# Perveance limit on the waist of a converging laminar beam

## Problem

A round electron beam of current $I$ and kinetic energy $eV$ per electron leaves the last lens of a column with radius $r_0$ and convergence slope $a$. It then drifts under the action of its own fields.

(a) Find the radial force on an electron in the beam.

(b) Derive the equation for the beam radius, and show that a beam which starts uniform and laminar stays so.

(c) Find the smallest radius that the beam reaches.

(d) Find the shape of the envelope and the position of the waist.

(e) Express the result through the perveance, and find the largest current that can be compressed to a prescribed radius.

(f) Evaluate the results for a proximity printing beam of 2 kV and 20 µA.

## Conventions and premises

SI units are used. The electron has charge $-e$, with $e>0$, and rest mass $m$. The beam travels in the $+z$ direction, and $I>0$ is the magnitude of its current, so the conventional current along $+z$ is $-I$. The cylindrical coordinates $(\rho,\varphi,z)$ are right-handed. The symbol $\rho$ denotes the distance of a point or of an electron from the axis, and $r(z)$ denotes the radius of the beam edge. A prime on $\rho$, $r$ or the slope variable $u$ means $d/dz$.

**P1. Steady, continuous beam.** The beam is steady and rotationally symmetric. Its charge is treated as a continuous fluid, so each electron moves in the smooth mean field of the others, and encounters between individual electrons are left out.

**P2. Free drift.** For $z\ge 0$ there is no applied field and no neutralising charge. The beam runs along the axis of a conducting tube of constant radius $b$, which it does not touch.

**P3. One axial speed.** All electrons have the same constant axial speed $v$ and the same constant Lorentz factor $\gamma$, fixed by the accelerating voltage $V$:

$$
\gamma=1+\frac{eV}{mc^2},\qquad v=c\sqrt{1-\gamma^{-2}}. \tag{1}
$$

Changes of $v$ and $\gamma$ caused by the beam's own fields or by the transverse motion are dropped.

**P4. Paraxial, slowly varying beam.** Slopes are small compared with unity. The fields in each cross-section are taken to be those of an infinitely long cylindrical beam with the same radial distribution of charge and current.

**P5. Uniform, laminar entrance.** At $z=0$ the current density is uniform over the disc $\rho\le r_0$ and zero outside it. An electron entering at radius $\rho_0$ has no azimuthal velocity and has the slope $-a\rho_0/r_0$, with $a>0$. There is thus one direction of motion at each point, with no spread about it: the emittance is zero.

By P5 the edge starts with

$$
r(0)=r_0,\qquad r'(0)=-a. \tag{2}
$$

The slope $a$ is the tangent of the convergence half-angle, and under P4 it is identified with that angle in radians. Without a force, all rays would be straight and would meet on the axis at the geometric focus

$$
z_f=\frac{r_0}{a}. \tag{3}
$$

## (a) The radial force

**Step 1. Electric field.** Let $f$ be the fraction of the current that flows inside the radius $\rho$. In a time $dt$ a charge $-fI\,dt$ passes through that part of the cross-section and fills a length $v\,dt$. The enclosed charge per unit length is therefore $-fI/v$.

By P1 and P4 the electric field is radial and depends on $\rho$ through the enclosed charge and the geometry of a cylinder. Gauss's law for a coaxial cylinder of radius $\rho$ and unit length reads $2\pi\rho E_\rho=-fI/(\varepsilon_0 v)$, so

$$
E_\rho=-\frac{fI}{2\pi\varepsilon_0 v\rho}. \tag{4}
$$

The charge induced on the tube lies outside this cylinder and is rotationally symmetric, so it does not contribute.

**Step 2. Magnetic field.** The beam is steady, so there is no displacement current. Ampère's law for a coaxial circle of radius $\rho$ reads $2\pi\rho B_\varphi=-\mu_0 fI$. With $\mu_0\varepsilon_0=1/c^2$ this gives

$$
B_\varphi=-\frac{\mu_0 fI}{2\pi\rho}=\frac{v}{c^2}E_\rho. \tag{5}
$$

**Step 3. Lorentz force.** The force on an electron is $-e(\mathbf E+\mathbf v\times\mathbf B)$. Since $\hat{\mathbf z}\times\hat{\boldsymbol\varphi}=-\hat{\boldsymbol\rho}$, the radial component of $\mathbf v\times\mathbf B$ is $-vB_\varphi$. Hence

$$
F_\rho=-e\,(E_\rho-vB_\varphi)=-eE_\rho\left(1-\frac{v^2}{c^2}\right)=\frac{efI}{2\pi\varepsilon_0 v\gamma^2\rho}. \tag{6}
$$

The electric force points outward. The magnetic force points inward and cancels the fraction $v^2/c^2$ of it, which leaves a net outward force reduced by the factor $1/\gamma^2$. The fields (4) and (5) exert no azimuthal force, so an electron that enters without azimuthal velocity stays in one plane through the axis.

## (b) The envelope equation

**Step 4. Equation of a ray.** The radial momentum of an electron is $\gamma m\,d\rho/dt$. There is no centrifugal term, because there is no azimuthal motion. By P3, $\gamma$ is constant and $d/dt=v\,d/dz$, so the radial equation of motion is

$$
\gamma m v^2\rho''=F_\rho .
$$

Inserting (6) and dividing by $\gamma mv^2$ gives

$$
\rho''=\frac{Kf}{\rho},\qquad K=\frac{eI}{2\pi\varepsilon_0 m v^3\gamma^3}. \tag{7}
$$

The constant $K$ is positive and dimensionless, and is called the generalised perveance. Of the three powers of $v$, one comes from the charge per unit length and two from replacing time by distance. Of the three powers of $\gamma$, two come from the magnetic cancellation and one from the relativistic momentum.

**Step 5. The edge ray.** The edge encloses the whole current, $f=1$, so

$$
r''=\frac{K}{r}. \tag{8}
$$

**Step 6. The beam stays uniform and laminar.** Label each ray by its entrance radius, $s=\rho_0/r_0$ with $0<s\le 1$. By P5 it encloses the fraction $f=s^2$ at the entrance. As long as rays do not cross, no charge passes through the surface of revolution that the ray generates, and $f$ keeps this value. The ray then obeys

$$
\rho''=\frac{Ks^2}{\rho},\qquad \rho(0)=sr_0,\qquad \rho'(0)=-sa .
$$

Try $\rho(z)=s\,r(z)$, where $r$ solves (8) with the initial values (2). Both initial conditions are met, and

$$
\rho''=s\,r''=\frac{sK}{r}=\frac{Ks^2}{sr}=\frac{Ks^2}{\rho}.
$$

The right-hand side of the ray equation is smooth for $\rho>0$, so by the uniqueness theorem for ordinary differential equations this is the solution.

Two rays with labels $s_1<s_2$ are separated by $(s_2-s_1)\,r(z)$. This is positive as long as $r>0$, which Step 8 establishes for the whole drift. The rays therefore keep their order, and the assumption of constant $f$ is self-consistent. In every plane the fraction of current inside the radius $\rho$ is $f=s^2=\rho^2/r^2$, which is the distribution of a uniform current density

$$
J(z)=\frac{I}{\pi r(z)^2}. \tag{9}
$$

The single function $r(z)$ thus describes the whole beam.

## (c) The smallest radius

**Step 7. First integral.** Multiply (8) by $r'$. Each side becomes a derivative:

$$
\frac{d}{dz}\left(\frac{r'^2}{2}\right)=K\,\frac{d}{dz}\ln\frac{r}{r_0}.
$$

Integrating from the entrance and using (2) gives

$$
r'^2=a^2+2{K}\ln\frac{r}{r_0}. \tag{10}
$$

**Step 8. The bound.** The left-hand side of (10) is a square and cannot be negative. Since $K>0$, it follows that $\ln(r/r_0)\ge -a^2/(2{K})$. The exponential function is increasing, so at every $z$

$$
\boxed{\,r(z)\ \ge\ r_{\min}=r_0\exp\!\left(-\frac{a^2}{2{K}}\right)\,} \tag{11}
$$

For any nonzero current and finite slope, $r_{\min}$ is positive. The solution of (8) therefore stays away from the singular point $r=0$, as Step 6 required.

**Step 9. The bound is reached.** While the beam converges, $r\le r_0$, and (8) gives $r''\ge K/r_0$. The slope then satisfies $r'\ge -a+Kz/r_0$, so it reaches zero at some distance $z_w\le ar_0/K$. Setting $r'=0$ in (10) gives $r(z_w)=r_{\min}$.

Because $r''>0$ throughout, the slope increases strictly and has no second zero. The beam has a single waist, of radius $r_{\min}$, and diverges behind it.

**Step 10. Energy balance.** Multiplying (10) at the waist by $\gamma mv^2/2$, and using (6) and (7) with $f=1$, gives

$$
\tfrac12\gamma m(va)^2=\gamma mv^2K\ln\frac{r_0}{r_{\min}}=\int_{r_{\min}}^{r_0}F_\rho\,dr. \tag{12}
$$

The waist lies where an edge electron has spent its initial transverse kinetic energy as work against the net repulsion. The force on the edge varies as $1/r$, so each reduction of the radius by a given factor costs the same work. A finite transverse energy buys a finite logarithm of the compression, and this is the origin of the exponential in (11).

## (d) The envelope and the position of the waist

**Step 11. The slope as parameter.** Define

$$
u=\frac{r'}{\sqrt{2{K}}},\qquad u_0=\frac{a}{\sqrt{2{K}}}. \tag{13}
$$

By Step 9, $u$ increases strictly with $z$, from $-u_0$ at the entrance through zero at the waist, so it can serve as a parameter along the beam. Equation (11) becomes $r_{\min}=r_0e^{-u_0^2}$, where a power of $e$ denotes the exponential function. Equation (10) becomes $u^2=u_0^2+\ln(r/r_0)=\ln(r/r_{\min})$, that is,

$$
r=r_{\min}\,e^{u^2}. \tag{14}
$$

Differentiating (13) and using (8) gives $\sqrt{2{K}}\,u'=K/r$. Hence $dz/du=\sqrt{2/K}\;r$, and integration from the waist yields

$$
z-z_w=\sqrt{\frac{2}{K}}\;r_{\min}\int_0^{u}e^{t^2}\,dt. \tag{15}
$$

Equations (14) and (15) give the envelope in parametric form. The radius is even in $u$ and $z-z_w$ is odd, so the envelope is mirror-symmetric about the waist. The beam regains the radius $r_0$ at $z=2z_w$, with slope $+a$. Over this whole stretch $|r'|\le a$, so the small-slope condition of P4 holds there when $a\ll1$.

**Step 12. Distance to the waist.** Put $z=0$ and $u=-u_0$ in (15), and substitute $r_{\min}=r_0e^{-u_0^2}$:

$$
z_w=r_0\sqrt{\frac{2}{K}}\;D(u_0),\qquad D(u)=e^{-u^2}\int_0^u e^{t^2}\,dt. \tag{16}
$$

The function $D$ is Dawson's integral. Dividing by (3) and using $a=\sqrt{2{K}}\,u_0$ gives

$$
\frac{z_w}{z_f}=2u_0D(u_0). \tag{17}
$$

**Step 13. Limit of vanishing current.** As $K\to0$ at fixed $a$, the parameter $u_0$ tends to infinity. By l'Hôpital's rule,

$$
\lim_{u\to\infty}2uD(u)=\lim_{u\to\infty}\frac{2\int_0^u e^{t^2}dt}{e^{u^2}/u}=\lim_{u\to\infty}\frac{2}{2-u^{-2}}=1 .
$$

Thus $z_w\to z_f$, while (11) gives $r_{\min}\to0$. The point focus of the straight rays is recovered.

**Step 14. The farthest waist.** Differentiating the definition of $D$ gives

$$
\frac{dD}{du}=1-2uD. \tag{18}
$$

The function $D$ vanishes at $u=0$, is positive for $u>0$, and tends to zero at infinity by Step 13. It therefore has a maximum. At any stationary point with $u>0$, differentiating (18) gives $d^2D/du^2=-2D<0$, so every such point is a maximum. Two maxima would need a minimum between them, so there is just one.

Solving $2uD(u)=1$ numerically places it at $u_*$ = 0.924, where $D(u_*)$ = 0.541. For given $r_0$ and $K$, no choice of slope puts the waist farther away than

$$
z_{w,\max}=r_0\sqrt{\frac{2}{K}}\;D(u_*). \tag{19}
$$

For $u_0>u_*$ the derivative (18) is negative, so $2u_0D(u_0)>1$, and by (17) the waist lies behind the geometric focus. For $u_0<u_*$ it lies in front of that focus.

## (e) Perveance form and current limit

**Step 15. Dependence on voltage.** From (1), $\gamma^2v^2=c^2(\gamma^2-1)=c^2(\gamma-1)(\gamma+1)$, so

$$
\gamma^2v^2=\frac{eV}{m}\left(2+\frac{eV}{mc^2}\right).
$$

Define the perveance $P=I/V^{3/2}$. Substituting $(\gamma v)^3$ into (7) gives

$$
K=\frac{P}{4\pi\varepsilon_0\sqrt{2e/m}}\left(1+\frac{eV}{2mc^2}\right)^{-3/2}. \tag{20}
$$

In the limit $eV/(mc^2)\to0$ the last factor tends to one. Current and voltage then enter (11) through the single combination $P$, and beams of equal perveance, entrance radius and slope have the same waist.

**Step 16. Current limit.** Let a target radius $r_t<r_0$ be prescribed. By (11), the condition $r_{\min}\le r_t$ is equivalent to

$$
a^2\ \ge\ 2{K}\ln\frac{r_0}{r_t}. \tag{21}
$$

Inserting $K$ from (7) and solving for the current gives

$$
I\ \le\ I_{\max}=\frac{\pi\varepsilon_0 m\,(\gamma v)^3a^2}{e\,\ln(r_0/r_t)}. \tag{22}
$$

The admissible current grows as the square of the slope and as the cube of the electron momentum, and falls as the inverse logarithm of the compression $r_0/r_t$.

**Step 17. Sensitivity of the waist.** At fixed voltage $K$ is proportional to $I$. Differentiating $\ln(r_{\min}/r_0)=-a^2/(2{K})$ at fixed $r_0$ gives

$$
\frac{\partial\ln r_{\min}}{\partial\ln I}=u_0^2,\qquad \frac{\partial\ln r_{\min}}{\partial\ln a}=-2u_0^2. \tag{23}
$$

Doubling the current halves the exponent in (11), and so replaces the waist radius by the geometric mean $\sqrt{r_0r_{\min}}$.

## (f) Numerical illustration

The proximity printing beam has $V$ = 2 kV and $I$ = 20 µA. For the column we assume an entrance radius $r_0$ = 100 µm, a convergence slope $a$ = 0.005 and a target radius $r_t$ = 1 µm. These three values are assumed parameters of a model column, and the results below are those of this model under P1 to P5.

**Beam constants.** Equation (1) gives $\gamma$ = 1.00391 and $v$ = 2.64 × 10⁷ m/s. The perveance is $P$ = 2.24 × 10⁻¹⁰ $\mathrm{A\,V^{-3/2}}$. Equation (7), or equivalently (20), gives $K$ = 3.38 × 10⁻⁶.

**Waist radius.** The exponent in (11) is $u_0^2=a^2/(2{K})$ = 3.70, so $u_0$ = 1.92. The beam is compressed by the factor $r_0/r_{\min}$ = 40.4, to

**$r_{\min}$ = 2.47 µm.**

By (9), the current density rises from 0.0637 A/cm² at the entrance to 104 A/cm² at the waist.

**Waist position.** The geometric focus lies at $z_f$ = 20 mm. With $D(u_0)$ = 0.318, equation (16) puts the waist at $z_w$ = 24.4 mm. It lies behind the geometric focus, as Step 14 requires for $u_0>u_*$, and short of the limit $z_{w,\max}$ = 41.6 mm set by (19).

Solving (15) at $z=z_f$ gives $|u|$ = 1.24. By (14), the beam radius in the plane where straight rays would meet in a point is 11.6 µm.

**Consistency with P3.** Inside the beam $f=\rho^2/r^2$. Integrating (4) from the axis to the edge shows that the axis lies below the edge in potential by

$$
\Delta\phi=\int_0^r\frac{I\rho\,d\rho}{2\pi\varepsilon_0vr^2}=\frac{I}{4\pi\varepsilon_0v},
$$

whatever the radius. Outside the beam $f=1$, and integrating (4) out to the tube shows that the edge lies below the tube by $2\Delta\phi\ln(b/r)$.

Between entrance and waist the highest potential in the beam is therefore at the entrance edge, and the lowest is on the axis at the waist. Their difference is

$$
\Delta\phi\left(1+2\ln\frac{r_0}{r_{\min}}\right)=\Delta\phi\,(1+2u_0^2),
$$

independent of $b$. Here $\Delta\phi$ = 6.80 mV, and the difference is 57.1 mV. The variation of potential that P3 drops is thus the fraction 2.85 × 10⁻⁵ of the accelerating voltage.

**Consequences for the current.** By (23), a small relative increase of the current produces a relative increase of the waist radius 3.70 times as large. Doubling the current widens the waist to 15.7 µm.

At the given current the waist is larger than the target radius of 1 µm. To reach the target at this current, (21) requires a slope of at least 0.00558. To reach it at the assumed slope, (22) requires the current to be lowered to $I_{\max}$ = 16.1 µA or less.

The current $I$ is varied in the figure, which shows the waist radius (11) at fixed $V$ = 2 kV and $r_0$ = 100 µm for the assumed slope 0.005 and for the required slope 0.00558. The first curve crosses the target radius at $I_{\max}$, and the second at the given current of 20 µA. On the logarithmic axes the curves rise with the gradient $u_0^2$ given by (23), so they are steep at low current and flatten as the waist approaches $r_0$ at high current.

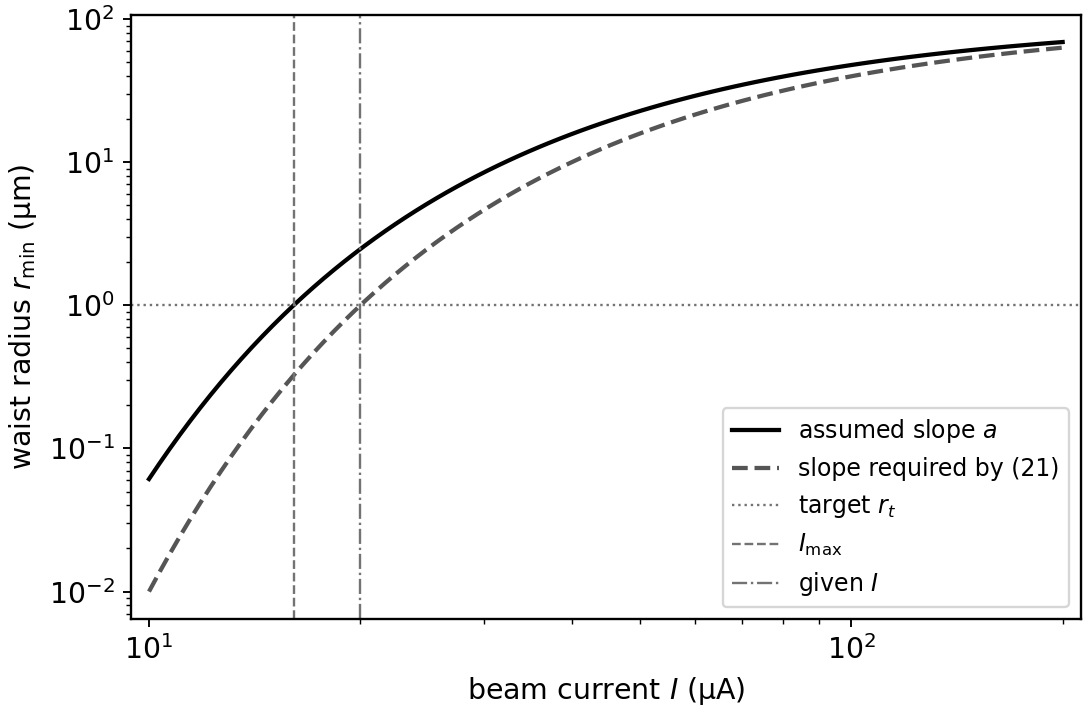

